# Kadanoff block scaling and hyperscaling

## The model and its exponents

Take a model adsorbate on a triangular net of sites, such as an idealised (111) face of a semiconductor. Each site is empty or occupied, $n=0$ or $1$, and the interactions have short range. The net splits into three equivalent sublattices A, B and C, and a $\sqrt3\times\sqrt3$ overlayer fills one of them. Group the sites into $N$ cells, each holding one site of every sublattice, and give the cell at $\mathbf r$ the order variable

$$\sigma(\mathbf r)=n_A-\tfrac12(n_B+n_C).$$

Its average vanishes when the sublattices are equally occupied. We keep the dimension $d$ general, with $d=2$ for the overlayer, and choose the unit of length so that a cell has unit volume.

Let $E$ be the energy of a configuration minus the fixed chemical potential times the number of adsorbed atoms. Assume a continuous transition at the temperature $T_c$. Write $E/k_BT_c=\sum_{\mathbf r}\varepsilon(\mathbf r)$ as a sum over cells and define $t=1-T_c/T$. With a dimensionless field $h\ge0$ that favours A, the reduced Hamiltonian, the partition function and the free energy per cell in units of $k_BT$ are

$$\mathcal H=\sum_{\mathbf r}\big[(1-t)\,\varepsilon(\mathbf r)-h\,\sigma(\mathbf r)\big],\qquad Z=\sum_s e^{-\mathcal H},\qquad f=-\frac{\ln Z}{N}.$$

Here $s$ runs over configurations. The limit $N\to\infty$ is taken first. Below $T_c$, "$h=0$" means $h\to0^+$, which selects the domain on A. Define

$$m=\langle\sigma\rangle=-\frac{\partial f}{\partial h},\qquad e=\langle\varepsilon\rangle=-\frac{\partial f}{\partial t},\qquad \chi=\frac{\partial m}{\partial h},\qquad C=\frac{\partial e}{\partial t}.$$

The heat capacity per cell at fixed chemical potential is $k_B(T_c/T)^2C$, so it has the same leading singularity as $C$. The correlation length $\xi$ is the length over which connected correlations decay exponentially.

The critical exponents describe the leading singular parts. At $h=0$,

$$\xi\sim|t|^{-\nu},\qquad C\sim|t|^{-\alpha},\qquad \chi\sim|t|^{-\gamma},\qquad m\sim(-t)^{\beta}\quad(t<0),$$

and at $t=0$, $m\sim h^{1/\delta}$. The sign $\sim$ means that the ratio of the two sides tends to a finite, nonzero constant at the critical point.

We assume that the model belongs to the three-state Potts class, with the three domains as the three states, and take that class's values $y_t=6/5$ and $y_h=28/15$ as given. Each route below defines these two numbers in its own way and expresses all five exponents through them. At each **Predict**, write down an answer before reading on.

## Route A: blocking the partition function

### A1. Sum over the inside of the blocks

Divide the lattice into blocks of $b^d$ cells, with $b>1$. Give the blocks variables $s'$ of the same kind as the cell variables $s$, by a rule $P(s'|s)\ge0$ that respects the equivalence of the sublattices and satisfies $\sum_{s'}P(s'|s)=1$. Let $K$ list all couplings, including those that blocking generates. New couplings $K'$ are defined by

$$e^{-Ng(K)-\mathcal H(s';K')}=\sum_s P(s'|s)\,e^{-\mathcal H(s;K)}.$$

The function $g$ is fixed by giving the empty configuration zero energy in both Hamiltonians.

> **Predict.** Sum both sides over $s'$. How is $f(K)$ related to $f(K')$?

The normalisation of $P$ turns the right side into $Z_N(K)$. The left side is $e^{-Ng}$ times the partition function of $N'=N/b^d$ blocks, so

$$Z_N(K)=e^{-Ng(K)}Z_{N'}(K').$$

Take the logarithm and divide by $-N$:

$$f(K)=g(K)+b^{-d}f(K').\tag{1}$$

The factor $b^{-d}$ is the number of blocks per cell.

### A2. Follow the couplings near a fixed point

Assume that $g$ and the map $K\to K'$ are analytic, and that repeated blocking carries the critical system to a fixed point. Assume that near this point there are analytic coordinates in which the map is linear. Among those that treat B and C alike, keep the two that grow fastest under blocking. One preserves the equivalence of the three sublattices and is proportional to $t$ at leading order; the other breaks it and is proportional to $h$. We keep the same letters for them:

$$t'=\Lambda_t(b)\,t,\qquad h'=\Lambda_h(b)\,h.$$

Coordinates that shrink are called irrelevant. We assume that all coordinates other than $t$ and $h$ can be set to zero without changing the leading singularities. Finally, we treat $b$ as continuous and assume that blocking by $b_1$ and then by $b_2$ equals blocking by $b_1b_2$.

> **Predict.** Which functions $\Lambda(b)$ allow this composition?

Composition requires $\Lambda(b_1b_2)=\Lambda(b_1)\Lambda(b_2)$, with $\Lambda(1)=1$. Differentiating with respect to $b_2$ at $b_2=1$ gives $b\,d\Lambda/db=y\Lambda$, where $y$ is the slope of $\Lambda$ at $b=1$. Hence $\Lambda=b^y$, and

$$t'=b^{y_t}t,\qquad h'=b^{y_h}h.$$

This defines $y_t$ and $y_h$ in route A. For the overlayer, blocking with $b$ = 3 multiplies $t$ by 3.74 and $h$ by 7.77.

### A3. Remove the regular part

> **Predict.** Equation (1) contains the extra term $g$. Can an analytic part of $f$ absorb it?

Expand $g=\sum g_{jk}t^jh^k$ and try $f_r=\sum c_{jk}t^jh^k$ in (1), with integers $j,k\ge0$. Comparing coefficients gives

$$c_{jk}=\frac{g_{jk}}{1-b^{p}},\qquad p=jy_t+ky_h-d.$$

Two successive blockings give $g_{jk}(b_1b_2)=g_{jk}(b_1)+b_1^p\,g_{jk}(b_2)$. This must be symmetric in $b_1$ and $b_2$, so $c_{jk}$ is independent of $b$.

The construction works if no $p$ vanishes, which we require. For the overlayer, $0$, $y_t$ and $y_h$ lie below $d=2$, while $2y_t$, $y_t+y_h$ and all higher combinations lie above it, so the requirement is met. Subtracting the equation for $f_r$ from (1) leaves, for the singular part $f_s=f-f_r$,

$$f_s(t,h)=b^{-d}f_s(b^{y_t}t,\;b^{y_h}h).\tag{2}$$

Assume also that the block variables have the same physical decay length as the cell variables. The unit of length has grown by $b$, so $\xi'=\xi/b$, or

$$\xi(t,h)=b\,\xi(b^{y_t}t,\;b^{y_h}h).\tag{3}$$

### A4. Choose the block size

> **Predict.** The left sides of (2) and (3) do not contain $b$. Which choice of $b$ makes the first argument on the right a constant?

Block until $|t'|$ reaches a fixed small value $t_0$, that is, take $b=(t_0/|t|)^{1/y_t}$. At $h=0$, equation (3) becomes

$$\xi(t,0)=(t_0/|t|)^{1/y_t}\,\xi(\pm t_0,0),$$

where $\pm$ is the sign of $t$. The last factor does not depend on $|t|$, so $\nu=1/y_t$. Equation (2) becomes

$$f_s(t,h)=|t|^{d/y_t}\,F_\pm\!\left(\frac{h}{|t|^{y_h/y_t}}\right),\tag{4}$$

with $F_\pm(z)=t_0^{-d/y_t}f_s(\pm t_0,\,t_0^{y_h/y_t}z)$.

### A5. Differentiate

> **Predict.** By how much does one derivative with respect to $t$ lower the power of $|t|$ in (4)? And one with respect to $h$?

The first lowers it by $1$, the second by $y_h/y_t$. At $h=0$ the singular parts are

$$C=-\frac{d}{y_t}\Big(\frac{d}{y_t}-1\Big)F_\pm(0)\,|t|^{d/y_t-2},$$

$$m=-F_-'(0)\,|t|^{(d-y_h)/y_t},\qquad \chi=-F_\pm''(0)\,|t|^{(d-2y_h)/y_t}.$$

At $t=0$, choose instead $b=(h_0/h)^{1/y_h}$ with a fixed small $h_0$. Then $f_s=(h/h_0)^{d/y_h}f_s(0,h_0)$, so $m\sim h^{(d-y_h)/y_h}$, and (3) gives $\xi\sim h^{-1/y_h}$.

Provided that these amplitudes are finite and nonzero, comparison with the definitions yields

$$\boxed{\;\nu=\frac1{y_t},\quad 2-\alpha=\frac d{y_t}=d\nu,\quad \beta=\frac{d-y_h}{y_t},\quad \gamma=\frac{2y_h-d}{y_t},\quad \delta=\frac{y_h}{d-y_h}\;}\tag{5}$$

The relation $2-\alpha=d\nu$, which contains the dimension explicitly, is hyperscaling. It says that $f_s\sim\xi^{-d}$ at $h=0$: the singular free energy of a volume $\xi^d$ is a constant multiple of $k_BT$ on each side of the transition.

## Route B: summing the correlations

This route starts again from $\mathcal H$. It uses no blocks and no flow of couplings, and it takes none of (1) to (5) as a premise.

### B1. Express a response through fluctuations

Let $a$ be a local variable and $\lambda$ the field conjugate to it. The two cases are

$$(a,\lambda)=(\varepsilon-e_c,\;t)\qquad\text{and}\qquad(a,\lambda)=(\sigma,\;h),$$

where $e_c$ is the critical value of $e$. In both cases $\langle a\rangle$ vanishes at the critical point. Apart from a term independent of the configuration, $\lambda$ enters $\mathcal H$ as $-\lambda\sum_{\mathbf r}a(\mathbf r)$.

> **Predict.** Differentiate $\langle a(0)\rangle=Z^{-1}\sum_s a(0)e^{-\mathcal H}$ with respect to $\lambda$. Which two terms appear?

The exponential brings down $\sum_{\mathbf r}a(\mathbf r)$, and the derivative of $1/Z$ subtracts the product of the averages. In a state that is invariant under translation by a cell,

$$\frac{\partial\langle a\rangle}{\partial\lambda}=\sum_{\mathbf r}\big[\langle a(0)a(\mathbf r)\rangle-\langle a\rangle^2\big].\tag{6}$$

The left side is $C$ in the first case and $\chi$ in the second.

### B2. Assume a single length

Assume that at the critical point $\langle a(0)a(\mathbf r)\rangle\sim r^{-2x}$ at large $r$. This defines the scaling dimensions $x=x_\varepsilon$ and $x=x_\sigma$, which we take to satisfy $0<x<d/2$.

Near the critical point, assume that $\xi$ is the one length that modifies this law. When $r$ and $\xi$ are both large, at any ratio,

$$\langle a(0)a(\mathbf r)\rangle=r^{-2x}\,\Phi(r/\xi).\tag{7}$$

Here $\Phi(0)$ is finite and nonzero. Each variable has its own $\Phi$ on each of three paths: $t>0$ at $h=0$, $t<0$ at $h=0$, and $h>0$ at $t=0$. We suppose that $\xi$ diverges at the critical point, but assume no law for its divergence. The equations that follow hold at leading order in large $\xi$.

> **Predict.** In a single domain, distant cells become independent, so the left side of (7) tends to $\langle a\rangle^2$. How must $\langle a\rangle$ depend on $\xi$?

For $r$ to drop out, $\Phi(u)$ must approach $B^2u^{2x}$ at large $u$, with a constant $B$. Then

$$\langle a\rangle=B\,\xi^{-x},\tag{8}$$

where $B$ takes the sign of $\langle a\rangle$. For $\sigma$ at $t>0$ and $h=0$, symmetry gives $B=0$. In the other cases used below we assume $B\neq0$.

### B3. Carry out the sum

> **Predict.** Insert (7) and (8) into (6). Which power of $\xi$ results?

Replace the sum by an integral and put $r=\xi u$. With $S_d$ the area of the unit sphere, so that $S_2=2\pi$,

$$\frac{\partial\langle a\rangle}{\partial\lambda}=J\,\xi^{d-2x},\qquad J=S_d\int_0^\infty u^{d-1}\big[u^{-2x}\Phi(u)-B^2\big]\,du.\tag{9}$$

The integral converges at small $u$ because $2x<d$, and at large $u$ because the connected correlation decays exponentially. We assume $J>0$. Cells within a fixed distance of the origin, where (7) is not assumed, add a bounded amount to (6). Since $\xi^{d-2x}$ diverges, they leave the leading term unchanged.

### B4. Solve for the correlation length

> **Predict.** Equation (8) gives $\langle a\rangle$ and equation (9) gives its derivative, both in terms of $\xi$. What does their compatibility demand of $\xi(\lambda)$?

Follow a path on which $\lambda$ varies and the other field is zero. Put $w=\langle a\rangle/B=\xi^{-x}$. Eliminating $\xi$ from (9) gives a separable equation:

$$B\,\frac{dw}{d\lambda}=J\,w^{2-d/x},\qquad\text{or}\qquad d\lambda=\frac BJ\,w^{d/x-2}\,dw.\tag{10}$$

Integrate from the critical point, where $w=0$ and $\lambda=0$:

$$\lambda=\frac BJ\,\frac{x}{d-x}\,w^{(d-x)/x}=\frac{xB}{(d-x)J}\,\xi^{-(d-x)}.$$

Thus $\xi\sim|\lambda|^{-1/(d-x)}$, and the power law has been derived. Route B defines

$$y_t=d-x_\varepsilon,\qquad y_h=d-x_\sigma.$$

Then $\xi\sim|t|^{-1/y_t}$ at $h=0$ and $\xi\sim h^{-1/y_h}$ at $t=0$. Route A gave the same two laws, so the two definitions of $y_t$ and $y_h$ agree. These power laws satisfy (3) on both axes, and the first gives $\nu=1/y_t$.

### B5. Read off the exponents

> **Predict.** Use (8) for $m$ and (9) for $\chi$ and $C$. Does hyperscaling follow without a further premise?

At $h=0$ we have $m\sim\xi^{-x_\sigma}$ below $T_c$ and $\chi\sim\xi^{d-2x_\sigma}$ on both sides. Therefore

$$\beta=\nu x_\sigma=\frac{d-y_h}{y_t},\qquad \gamma=\nu(d-2x_\sigma)=\frac{2y_h-d}{y_t}.$$

At $t=0$, $m\sim\xi^{-x_\sigma}\sim h^{x_\sigma/y_h}$, so

$$\delta=\frac{y_h}{x_\sigma}=\frac{y_h}{d-y_h}.$$

Finally, $C\sim\xi^{d-2x_\varepsilon}$ at $h=0$ gives

$$\alpha=\nu(d-2x_\varepsilon)=\frac{2y_t-d}{y_t}=2-d\nu.$$

All of (5), including hyperscaling, has been recovered.

### B6. Rebuild the free energy

Along either axis, $-\partial f/\partial\lambda$ equals $\langle a\rangle$, apart from the constant $e_c$ in the thermal case. Integrating with the help of (10),

$$f_s=-\int_0^\lambda\langle a\rangle\,d\lambda'=-\frac{B^2}{J}\int_0^w w'^{\,d/x-1}\,dw'=-\frac{x}{d}\,\frac{B^2}{J}\,\xi^{-d}.$$

The constant value of $f_s\xi^d$ is now expressed through the correlation function.

> **Predict.** The derivative $-\partial^kf/\partial h^k$ is the connected correlation of $k$ variables $\sigma$, summed over $k-1$ positions. How does it scale at $h=0$?

Extend the single-length premise: assume that this correlation is $\xi^{-kx_\sigma}$ times an integrable function of the separations divided by $\xi$. Each summed position supplies $\xi^d$, so the derivative is proportional to

$$\xi^{(k-1)d-kx_\sigma}=\xi^{ky_h-d}.$$

The term of order $h^k$ in $f_s$ is therefore proportional to $|t|^{(d-ky_h)/y_t}h^k$. Replacing $t$ by $b^{y_t}t$ and $h$ by $b^{y_h}h$ multiplies it by $b^{d-ky_h}\,b^{ky_h}=b^d$, whatever $k$ is. This is equation (2), order by order in $h$.

## The exponents of the overlayer

> **Predict.** Put $d=2$, $y_t=6/5$ and $y_h=28/15$ into (5). Does the heat capacity diverge? Is the condition $0<x<d/2$ of route B met?

The scaling dimensions are $x_\varepsilon=4/5$ and $x_\sigma=2/15$. Both lie between $0$ and $1$, so the condition is met. The table lists the exponents and the factor by which each leading singular part changes when $|t|$, or $h$ in the last row, is divided by 10.

| Quantity | Exponent | Factor |
|---|---|---|
| $\xi$ | $\nu=5/6$ | 6.81 |
| $C$ | $\alpha=1/3$ | 2.15 |
| $f_s$ | $2-\alpha=5/3$ | 0.0215 |
| $m$ below $T_c$ | $\beta=1/9$ | 0.774 |
| $\chi$ | $\gamma=13/9$ | 27.8 |
| $m$ at $T_c$ | $\delta=14$ | 0.848 |

Since $\alpha>0$, the model's heat capacity diverges. The correlation area $\xi^2$ grows by the factor 46.4 while $f_s$ is multiplied by 0.0215. The product of these factors is $1$, as hyperscaling requires.

The hyperscaling relation in (5) makes this cancellation hold for any reduction of $|t|$, as the plot of the overlayer's leading singular parts at $h=0$ and $d=2$ shows. On logarithmic axes $\xi^2$ rises with slope $2\nu=5/3$ and $f_s$ falls with slope $-(2-\alpha)=-5/3$, so their product stays level as the transition is approached toward the right. The other lines have the slopes $\gamma=13/9$ for $\chi$, $\alpha=1/3$ for $C$ and $-\beta=-1/9$ for $m$ below $T_c$.

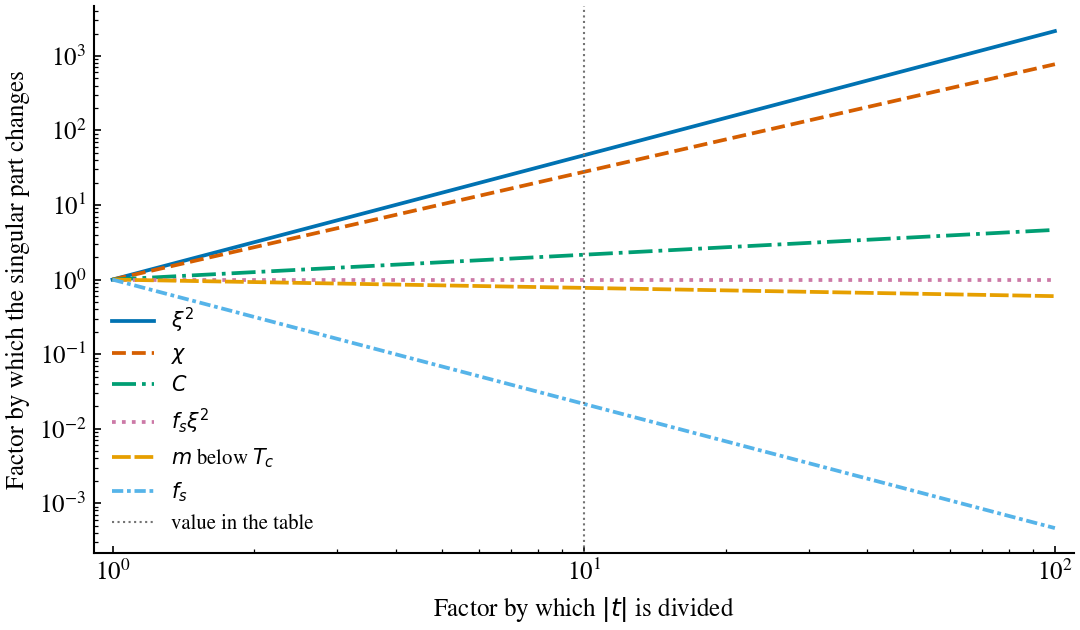

> **Predict.** Five exponents depend on two numbers, so at given $d$ they obey three relations. Hyperscaling is one. Find two that do not contain $d$.

From (5), $2\beta+\gamma=d/y_t=2-\alpha$ and $\beta+\gamma=y_h/y_t=\beta\delta$. Hence

$$\alpha+2\beta+\gamma=2,\qquad \gamma=\beta(\delta-1).$$

For the overlayer these read $\tfrac13+\tfrac29+\tfrac{13}9=2$ and $\tfrac{13}9=\tfrac19(14-1)$.

## What each route assumes

Both routes assume an infinite system with short-range interactions and a continuous transition, and both describe the leading singularities as $t$ and $h$ tend to zero. Both take the values of $y_t$ and $y_h$ as input.

**Route A** assumes the following.

1. Blocking is analytic, composes for continuous $b$ and preserves the physical decay length.
2. The critical system flows to a fixed point, near which the map can be made linear, with $t$ and $h$ the fastest-growing coordinates among those that treat B and C alike.
3. The other coordinates can be set to zero, and the amplitudes in step A5 are finite and nonzero.
4. No combination $jy_t+ky_h$ equals $d$.

It gives (2) and (3) as functions of both fields. The dimension enters through the number of blocks per cell.

> **Predict.** Could premise 3 be dropped, so that hyperscaling followed from homogeneity alone?

A counterexample shows that it cannot. For $t<0$ and $v>0$, the minimum of $\tfrac12tm^2+\tfrac14vm^4$ lies at $m^2=-t/v$ and has the value $f_s=-t^2/(4v)$. Pair this with $\xi=|t|^{-1/2}$. The two functions obey the homogeneity laws in any dimension, with $t'=b^2t$ and $v'=b^{4-d}v$, and $v$ is irrelevant for $d>4$. Yet $2-\alpha=2$, whereas $d\nu=d/2$. Here $f_s$ diverges as $v\to0$, so $v$ cannot be set to zero.

**Route B** assumes the following.

1. Critical correlations decay as powers, with $0<x<d/2$ for both variables.
2. The single-length form (7) holds from $r\ll\xi$ out to the plateau at $r\gg\xi$.
3. Connected correlations decay exponentially in a single domain, $J$ is positive, and $B$ is nonzero unless symmetry makes it vanish.
4. For the expansion in step B6, the higher correlations scale with the same length and are integrable.

It gives (5) from the first three premises, and (2) order by order in $h$ from the fourth. The dimension enters through the volume element in (9). Premise 2 ties the average (8) and the response (9) to the same $x$, and this tie produces hyperscaling.

By step B5, the condition $x<d/2$ is equivalent to $\alpha>0$ and $\gamma>0$, a restriction that route A does not need. The three-state Potts values satisfy both this condition and premise 4 of route A, so under the remaining premises either route gives $2-\alpha=2\nu=5/3$ for the overlayer.